# Why does a $^2P$ term split into $+\zeta/2$ and $-\zeta$, and why does a hole turn it over?

I am working through the ground $^2P$ terms of B, Al, Ga and In, each treated as one $p$ electron outside closed subshells. My notes say that spin-orbit coupling puts $j=3/2$ at $+\zeta/2$ and $j=1/2$ at $-\zeta$, that the "centre of gravity" of the term stays fixed, and that the order of the levels is reversed for $p^5$.

How do these statements follow from the Dirac equation, for general $l$? Which energy is the centre of gravity? And why should a missing electron change the sign, if all the remaining electrons have the same $\zeta$?

---

## Answer

Within one subshell the spin-orbit interaction reduces to a radial constant $\zeta$ times the operator $\mathbf l\cdot\mathbf s$. The two eigenvalues of this operator give the interval rule, and its vanishing trace gives both the centre-of-gravity rule and the sign reversal for a hole.

### 1. Premises and conventions

1. An electron of mass $m$ obeys the Dirac equation with a static central potential energy $V(r)$, which represents a fixed nucleus and the closed subshells. There is no external field. The energy $E$ is counted from the rest energy $mc^2$.
2. The potential is attractive, with $V'=dV/dr>0$. It tends to zero at infinity and is no more singular than $1/r$ at the origin.
3. Energies are calculated through order $1/c^2$. The terms of this order are treated in first-order perturbation theory, on the premise that they are small compared with the distance to other levels of the same $l$.
4. The subshell $nl$ is bound and has $l\ge1$.

Angular momenta are measured in units of $\hbar$, so that $\mathbf r\times\mathbf p=\hbar\mathbf l$, $\mathbf s=\boldsymbol\sigma/2$ and $\mathbf j=\mathbf l+\mathbf s$, where $\boldsymbol\sigma$ are the Pauli matrices. With this convention $\zeta$ is an energy. The ladder operators $l_\pm=l_x\pm il_y$ and $s_\pm=s_x\pm is_y$ have real, non-negative matrix elements.

### 2. From the Dirac equation to the spin-orbit operator

In terms of the upper and lower two-component spinors $\varphi$ and $\chi$, the Dirac equation reads

$$
(E-V)\,\varphi=c\,\boldsymbol\sigma\cdot\mathbf p\,\chi,\qquad
(E-V+2mc^2)\,\chi=c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi .
$$

Since $V<0$ and $E>-2mc^2$, the factor multiplying $\chi$ in the second equation is positive. Solve that equation for $\chi$ and insert the result into the first:

$$
\left[\frac{1}{2m}\,\boldsymbol\sigma\cdot\mathbf p\;K\;\boldsymbol\sigma\cdot\mathbf p+V\right]\varphi=E\varphi,
\qquad
K(r)=\left[1+\frac{E-V}{2mc^2}\right]^{-1}. \tag{1}
$$

Now use the Pauli identity $\sigma_a\sigma_b=\delta_{ab}+i\epsilon_{abc}\sigma_c$, the commutator $[\mathbf p,K]=-i\hbar\nabla K$ and $\mathbf p\times\mathbf p=0$. They give

$$
\boldsymbol\sigma\cdot\mathbf p\;K\;\boldsymbol\sigma\cdot\mathbf p
=\mathbf p\cdot K\mathbf p+\hbar\,\boldsymbol\sigma\cdot(\nabla K\times\mathbf p)
=\mathbf p\cdot K\mathbf p+2\hbar^2\,\frac{K'}{r}\,\mathbf l\cdot\mathbf s ,
$$

where the last step uses $\nabla K=K'\,\mathbf r/r$ for a central potential. Differentiating the definition of $K$ yields $K'=K^2V'/(2mc^2)$, so (1) becomes

$$
\left[\frac{\mathbf p\cdot K\mathbf p}{2m}+V+K^2\,\xi(r)\,\mathbf l\cdot\mathbf s\right]\varphi=E\varphi,
\qquad
\xi(r)=\frac{\hbar^2}{2m^2c^2}\,\frac{V'(r)}{r}. \tag{2}
$$

The function $\xi$ is already of order $1/c^2$, so by premise 3 its factor $K^2$ is replaced by 1. In the kinetic term put $K\simeq1-(E-V)/(2mc^2)$, and in this correction replace $E$ by the nonrelativistic eigenvalue $E_{nl}$. The operator acting on $\varphi$ is then

$$
H=H_0+W+\xi(r)\,\mathbf l\cdot\mathbf s,\qquad
H_0=\frac{p^2}{2m}+V,\qquad
W=-\frac{\mathbf p\cdot(E_{nl}-V)\,\mathbf p}{4m^2c^2}. \tag{3}
$$

### 3. Reduction to one subshell

The level $E_{nl}$ of $H_0$ has $N=2(2l+1)$ states $|m_l,m_s\rangle$, each the product of an orbital $\psi=R_{nl}(r)Y_{lm_l}$ and a spin state. All terms of (3) commute with $\mathbf l^2$, so states of different $l$ do not mix, even where their energies coincide. Degenerate perturbation theory therefore requires the matrix of the two corrections among these $N$ states.

The operator $W$ contains no spin and is invariant under rotations. It shifts all $N$ states by the same amount $w=\langle W\rangle$. An integration by parts gives

$$
w=-\frac{\hbar^2}{4m^2c^2}\int(E_{nl}-V)\,|\nabla\psi|^2\,d^3r .
$$

Insert $|\nabla\psi|^2=\tfrac12\nabla^2|\psi|^2-\mathrm{Re}(\psi^*\nabla^2\psi)$, use $H_0\psi=E_{nl}\psi$ in the second piece, and integrate the first piece by parts twice. The result is the sum of the mass-velocity and Darwin shifts:

$$
w=-\frac{\langle(E_{nl}-V)^2\rangle}{2mc^2}+\frac{\hbar^2\langle\nabla^2V\rangle}{8m^2c^2}. \tag{4}
$$

In the spin-orbit term, $\xi$ acts on the radial function, while $\mathbf l\cdot\mathbf s$ acts on angles and spin. All $N$ states share one radial function, so each matrix element contains the same radial integral. Within the subshell,

$$
H=\bar E+\zeta\,\mathbf l\cdot\mathbf s,\qquad
\bar E=E_{nl}+w,\qquad
\zeta=\int_0^\infty R_{nl}^2\,\xi(r)\,r^2\,dr . \tag{5}
$$

Near the origin $R_{nl}\propto r^l$, and a Coulomb singularity gives $\xi\propto r^{-3}$. The integrand then behaves as $r^{2l-1}$, and the integral converges for $l\ge1$. Because $V'>0$, the integrand is non-negative and **$\zeta>0$**.

### 4. Eigenvalues of $\mathbf l\cdot\mathbf s$

Write

$$
\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12\,(l_+s_-+l_-s_+).
$$

Each term conserves $\mu=m_l+m_s$, so the matrix breaks into blocks labelled by $\mu$.

For $\mu=\pm(l+\tfrac12)$ the block holds a single state, $|l,\tfrac12\rangle$ or $|-l,-\tfrac12\rangle$. Both ladder terms annihilate it, and its eigenvalue is $m_lm_s=l/2$.

Each of the remaining $2l$ values, $|\mu|\le l-\tfrac12$, has two states, $|\mu-\tfrac12,\tfrac12\rangle$ and $|\mu+\tfrac12,-\tfrac12\rangle$. The element of $l_+$ between their orbitals is the square root of

$$
l(l+1)-(\mu-\tfrac12)(\mu+\tfrac12)=(l+\tfrac12)^2-\mu^2 ,
$$

and the block is

$$
M_\mu=\frac12\begin{pmatrix}\mu-\tfrac12&\sqrt{(l+\tfrac12)^2-\mu^2}\\ \sqrt{(l+\tfrac12)^2-\mu^2}&-\mu-\tfrac12\end{pmatrix}.
$$

Its trace is $-\tfrac12$ and its determinant is $-\tfrac14l(l+1)$, both independent of $\mu$. The characteristic equation is

$$
\lambda^2+\frac{\lambda}{2}-\frac{l(l+1)}{4}=\left(\lambda-\frac l2\right)\left(\lambda+\frac{l+1}{2}\right)=0 .
$$

Each of the $2l$ blocks supplies both roots once. Together with the two single states, this gives the multiplicity $2(l+1)$ for the upper eigenvalue and $2l$ for the lower one.

To identify $j$, square $\mathbf j=\mathbf l+\mathbf s$. An eigenstate of $\mathbf l\cdot\mathbf s$ is then an eigenstate of $\mathbf j^2$ with

$$
j(j+1)=l(l+1)+\tfrac34+2\lambda .
$$

For $\lambda=l/2$ the right side is $(l+\tfrac12)(l+\tfrac32)$, and for $\lambda=-(l+1)/2$ it is $(l-\tfrac12)(l+\tfrac12)$. Hence

$$
\langle\mathbf l\cdot\mathbf s\rangle=
\begin{cases}
+\dfrac l2, & j=l+\tfrac12,\\
-\dfrac{l+1}{2}, & j=l-\tfrac12,
\end{cases} \tag{6}
$$

and the multiplicities found above equal $2j+1$ in both cases.

### 5. The interval rule and the centre of gravity

Inserting (6) into (5) gives the two levels

$$
E_{l+1/2}=\bar E+\frac l2\,\zeta,\qquad
E_{l-1/2}=\bar E-\frac{l+1}{2}\,\zeta . \tag{7}
$$

Their difference is the **Landé interval rule** for one electron:

$$
\boxed{\;\Delta=E_{l+1/2}-E_{l-1/2}=\zeta\left(l+\tfrac12\right)\;} \tag{8}
$$

The interval is $\zeta$ times the larger of the two values of $j$. Since $\zeta>0$, the level with the smaller $j$ lies lower.

Weighting each shift by the number of states in its level gives the **centre-of-gravity rule**:

$$
\boxed{\;\sum_j(2j+1)(E_j-\bar E)=\zeta\left[(2l+2)\,\frac l2-2l\,\frac{l+1}{2}\right]=0\;} \tag{9}
$$

The sum in (9) is the trace of $\zeta\,\mathbf l\cdot\mathbf s$ over the subshell, and a trace does not depend on the basis. In the basis $|m_l,m_s\rangle$ the ladder terms have no diagonal elements, so

$$
\operatorname{tr}(\mathbf l\cdot\mathbf s)=\Big(\sum_{m_l}m_l\Big)\Big(\sum_{m_s}m_s\Big)=0 , \tag{10}
$$

which proves (9) a second time, without diagonalisation.

The two equations (7) can be solved for the two parameters:

$$
\zeta=\frac{2\Delta}{2l+1},\qquad
\bar E=\frac{(l+1)\,E_{l+1/2}+l\,E_{l-1/2}}{2l+1}. \tag{11}
$$

The centre of gravity is thus $\bar E=E_{nl}+w$, the nonrelativistic energy plus the spin-independent relativistic shift. It is this energy that the spin-orbit term leaves fixed.

For $l=1$, four states lie at $\bar E+\zeta/2$ and two at $\bar E-\zeta$. The interval is $3\zeta/2$, and the centre of gravity lies two thirds of the way from $^2P_{1/2}$ up to $^2P_{3/2}$.

### 6. One hole in a closed subshell

This step needs three further premises. The states are restricted to the single configuration $(nl)^{N-1}$, with one radial function for all its electrons. The spin-orbit interaction is the one-body sum $H_{\rm so}=\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ over the electrons, with $\zeta$ given by (5) for that radial function. Any remaining interaction between the electrons commutes with the total orbital angular momentum $\mathbf L$ and the total spin $\mathbf S$.

Let $|F\rangle$ be the filled subshell, and let $d_\beta$ remove an electron from the spin-orbital $\beta$. The $N$ states $d_\beta|F\rangle$ form an orthonormal basis of the configuration. A one-electron operator with matrix $A$, summed over the electrons, is $\hat A=\sum_{\nu\tau}A_{\nu\tau}\,d_\nu^\dagger d_\tau$.

In an expectation value in $|F\rangle$, the two spin-orbitals that are emptied must be the two that are refilled. There are two pairings, and anticommutation gives them opposite signs:

$$
\langle F|\,d_\beta^\dagger d_\nu^\dagger d_\tau d_\gamma\,|F\rangle
=\delta_{\beta\gamma}\delta_{\nu\tau}-\delta_{\beta\tau}\delta_{\nu\gamma}.
$$

Multiplying by $A_{\nu\tau}$ and summing gives the matrix of $\hat A$ among the one-hole states:

$$
\langle F|\,d_\beta^\dagger\,\hat A\,d_\gamma\,|F\rangle
=\delta_{\beta\gamma}\operatorname{tr}A-A_{\gamma\beta}. \tag{12}
$$

A traceless one-electron operator is therefore represented by minus its transpose. The components of $\mathbf l$ and $\mathbf s$ are traceless, and by (10) so is $\mathbf l\cdot\mathbf s$. Among the one-hole states,

$$
L_a=-l_a^{\mathsf T},\qquad S_a=-s_a^{\mathsf T},\qquad
H_{\rm so}=-\zeta\,(\mathbf l\cdot\mathbf s)^{\mathsf T}.
$$

The first two relations give $\mathbf L^2=l(l+1)$ and $\mathbf S^2=\tfrac34$. The $N=2(2l+1)$ states thus form a single term with $L=l$ and $S=\tfrac12$. By Schur's lemma, the parts of the Hamiltonian that commute with $\mathbf L$ and $\mathbf S$ are constant on this term; call their sum $\bar E_{\rm h}$.

In the product $\mathbf L\cdot\mathbf S$ the two minus signs cancel. Since $l_a$ and $s_a$ commute,

$$
\mathbf L\cdot\mathbf S=\sum_a l_a^{\mathsf T}s_a^{\mathsf T}=(\mathbf l\cdot\mathbf s)^{\mathsf T}.
$$

The operator $H_{\rm so}$ carries a single minus sign, so

$$
\boxed{\;H_{\rm so}=-\zeta\,\mathbf L\cdot\mathbf S\quad\text{for one hole}\;} \tag{13}
$$

Section 4 applies unchanged to $\mathbf L$, $\mathbf S$ and $\mathbf J=\mathbf L+\mathbf S$, and gives

$$
E_{J=l+1/2}=\bar E_{\rm h}-\frac l2\,\zeta,\qquad
E_{J=l-1/2}=\bar E_{\rm h}+\frac{l+1}{2}\,\zeta . \tag{14}
$$

Both rules hold with $\zeta$ replaced by $-\zeta$, and the level with the larger $J$ now lies lower. Each electron still has a positive $\zeta$. The filled subshell has zero spin-orbit energy by (9), so removing an electron from the upper one-electron level leaves the lower total energy.

### 7. The constant $\zeta$ in a Coulomb potential

Take $V=-ZE_{\rm H}a_0/r$, with the Bohr radius $a_0$, the Hartree energy $E_{\rm H}=\hbar^2/(ma_0^2)=\alpha^2mc^2$ and the fine-structure constant $\alpha$. Then

$$
E_{nl}=-\frac{Z^2E_{\rm H}}{2n^2},\qquad
\xi(r)=\frac{Z\alpha^2E_{\rm H}}{2}\,\frac{a_0^3}{r^3},
$$

so $\zeta$ requires $\langle r^{-3}\rangle$. The function $u=rR_{nl}$ obeys a one-dimensional Schrödinger equation with the potential $V_{\rm eff}=V+\hbar^2l(l+1)/(2mr^2)$.

First treat $l$ as a continuous parameter at a fixed number of radial nodes, so that $dn/dl=1$. The Hellmann-Feynman theorem gives

$$
\frac{Z^2E_{\rm H}}{n^3}=\frac{\hbar^2(2l+1)}{2m}\,\langle r^{-2}\rangle,
\qquad\text{hence}\qquad
\langle r^{-2}\rangle=\frac{Z^2}{a_0^2\,n^3\,(l+\tfrac12)} .
$$

Next multiply the radial equation by $u'$ and integrate over $r$. The boundary terms vanish because $u\propto r^{l+1}$ at the origin and $l\ge1$, which leaves $\langle V_{\rm eff}'\rangle=0$. Written out, this is $l(l+1)\langle r^{-3}\rangle=(Z/a_0)\langle r^{-2}\rangle$. Therefore

$$
\zeta=\frac{Z^4\alpha^2E_{\rm H}}{2n^3\,l\,(l+\tfrac12)(l+1)},\qquad
\Delta=\frac{Z^4\alpha^2E_{\rm H}}{2n^3\,l(l+1)} . \tag{15}
$$

In (4) the Darwin term vanishes, since $\nabla^2V$ is concentrated at the origin, where $\psi=0$. The virial theorem, $\langle V\rangle=2E_{nl}$, gives $\langle(E_{nl}-V)^2\rangle=\langle V^2\rangle-3E_{nl}^2$. With the value of $\langle r^{-2}\rangle$ found above,

$$
w=-\frac{Z^4\alpha^2E_{\rm H}}{2n^4}\left(\frac{n}{l+\tfrac12}-\frac34\right). \tag{16}
$$

Both results can be checked against the Dirac eigenvalues for a point charge with $Z\alpha<1$. With $k=j+\tfrac12$, these are

$$
E^{\rm D}_{nj}=mc^2\left[1+\frac{Z^2\alpha^2}{\big(n-k+\sqrt{k^2-Z^2\alpha^2}\,\big)^2}\right]^{-1/2}-mc^2 . \tag{17}
$$

Expansion in $Z^2\alpha^2$ gives, through order $1/c^2$,

$$
E^{\rm D}_{nj}\simeq-\frac{Z^2E_{\rm H}}{2n^2}-\frac{Z^4\alpha^2E_{\rm H}}{2n^4}\left(\frac nk-\frac34\right).
$$

The two levels have $k=l$ and $k=l+1$. The difference of their values of $1/k$ is $1/[l(l+1)]$, which reproduces $\Delta$ in (15). The mean of $1/k$ with the weights $2j+1=2k$ is $1/(l+\tfrac12)$, which reproduces (16) and places the centre of gravity at $E_{nl}+w$.

The shift $(E_j-\bar E)/\zeta$ of the two unexpanded Dirac levels (17) is plotted against $Z$ for $n$ = 4 and $l=1$, with $\zeta$ from (15) and $\bar E=E_{nl}+w$ from (16). At small $Z$ the levels approach the first-order positions $+\zeta/2$ and $-\zeta$, and their mean with the weights $2j+1$ approaches $\bar E$. As $Z$ grows, the terms beyond order $1/c^2$ lower both levels, $j=1/2$ more than $j=3/2$, so the interval exceeds $3\zeta/2$ and the weighted mean falls below $\bar E$.

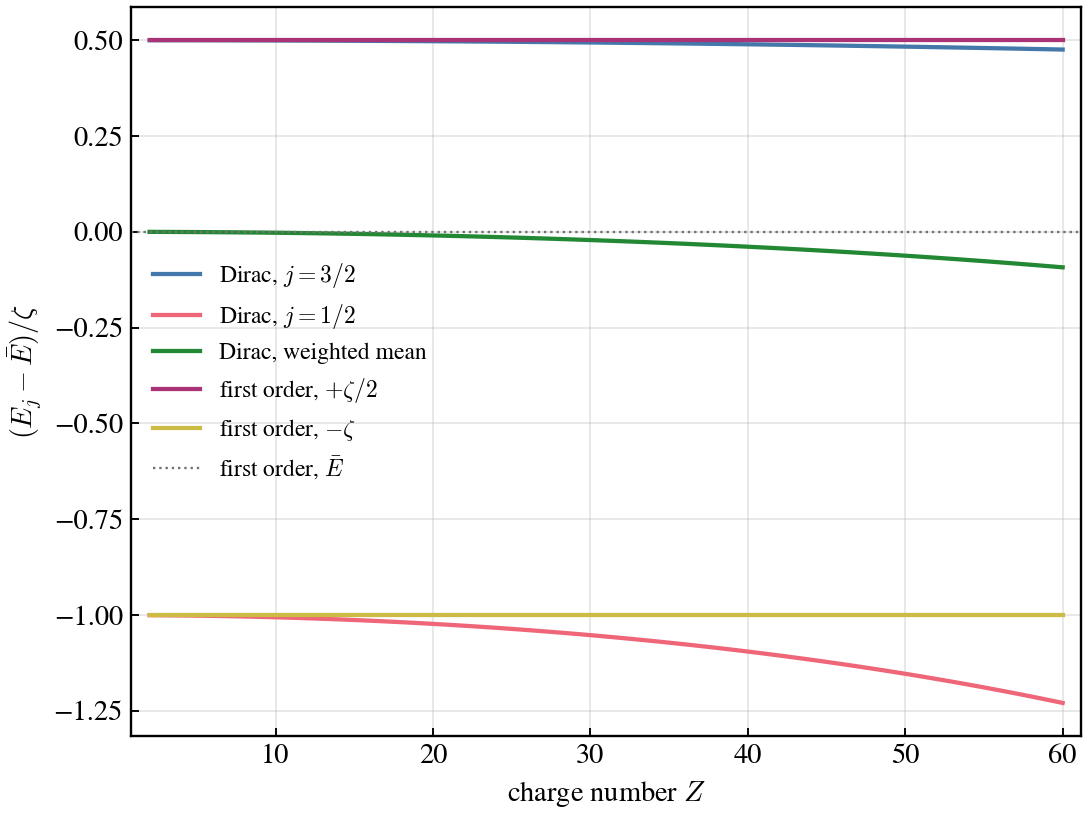

### 8. Numerical illustration: model $^2P$ terms for B, Al, Ga and In

Represent each atom by one $np$ electron in a Coulomb potential, with $n$ = 2, 3, 4 and 5 for B, Al, Ga and In. The effective charge numbers $Z$ in the table are assumed, round parameters that stand for the screened nucleus. All resulting energies belong to this model and are not measured values for the atoms.

For $l=1$, equations (15) and (16) become

$$
\zeta=\frac{Z^4\alpha^2E_{\rm H}}{6n^3},\qquad
\Delta=\frac32\,\zeta,\qquad
w=-\left(2-\frac{9}{4n}\right)\zeta ,
$$

with $\alpha^2E_{\rm H}$ = 1.449 meV. The last column compares $\Delta$ with the interval $\Delta_{\rm D}$ obtained from (17) without expansion.

| Model | $n$ | Assumed $Z$ | $\zeta$ (meV) | $E_{3/2}-\bar E$ (meV) | $E_{1/2}-\bar E$ (meV) | $\Delta$ (meV) | $\Delta_{\rm D}/\Delta-1$ (%) |
|---|---|---|---|---|---|---|---|
| B | 2 | 2.5 | 1.18 | +0.590 | −1.18 | 1.77 | 0.021 |
| Al | 3 | 5.5 | 8.18 | +4.09 | −8.18 | 12.3 | 0.10 |
| Ga | 4 | 12 | 78.2 | +39.1 | −78.2 | 117 | 0.48 |
| In | 5 | 18 | 203 | +101 | −203 | 304 | 1.1 |

In each row the relative difference between $\Delta_{\rm D}$ and $\Delta$ is positive and smaller than $(Z\alpha)^2$. The ratio of $\Delta$ to the distance to the next $p$ level, which premise 3 takes to be small, is largest in the In model, where it is 0.56 %.

In the Ga model, the spin-independent shift puts the centre of gravity 112 meV below the nonrelativistic level. Measured from that centre, the four states of $^2P_{3/2}$ contribute a total of +156 meV and the two states of $^2P_{1/2}$ a total of −156 meV, so the weighted sum is zero. The lower level is $^2P_{1/2}$, and $^2P_{3/2}$ lies 117 meV above it. For five electrons with the same radial function, (14) puts $^2P_{3/2}$ at −39.1 meV and $^2P_{1/2}$ at +78.2 meV from their centre of gravity: the same interval, in the opposite order.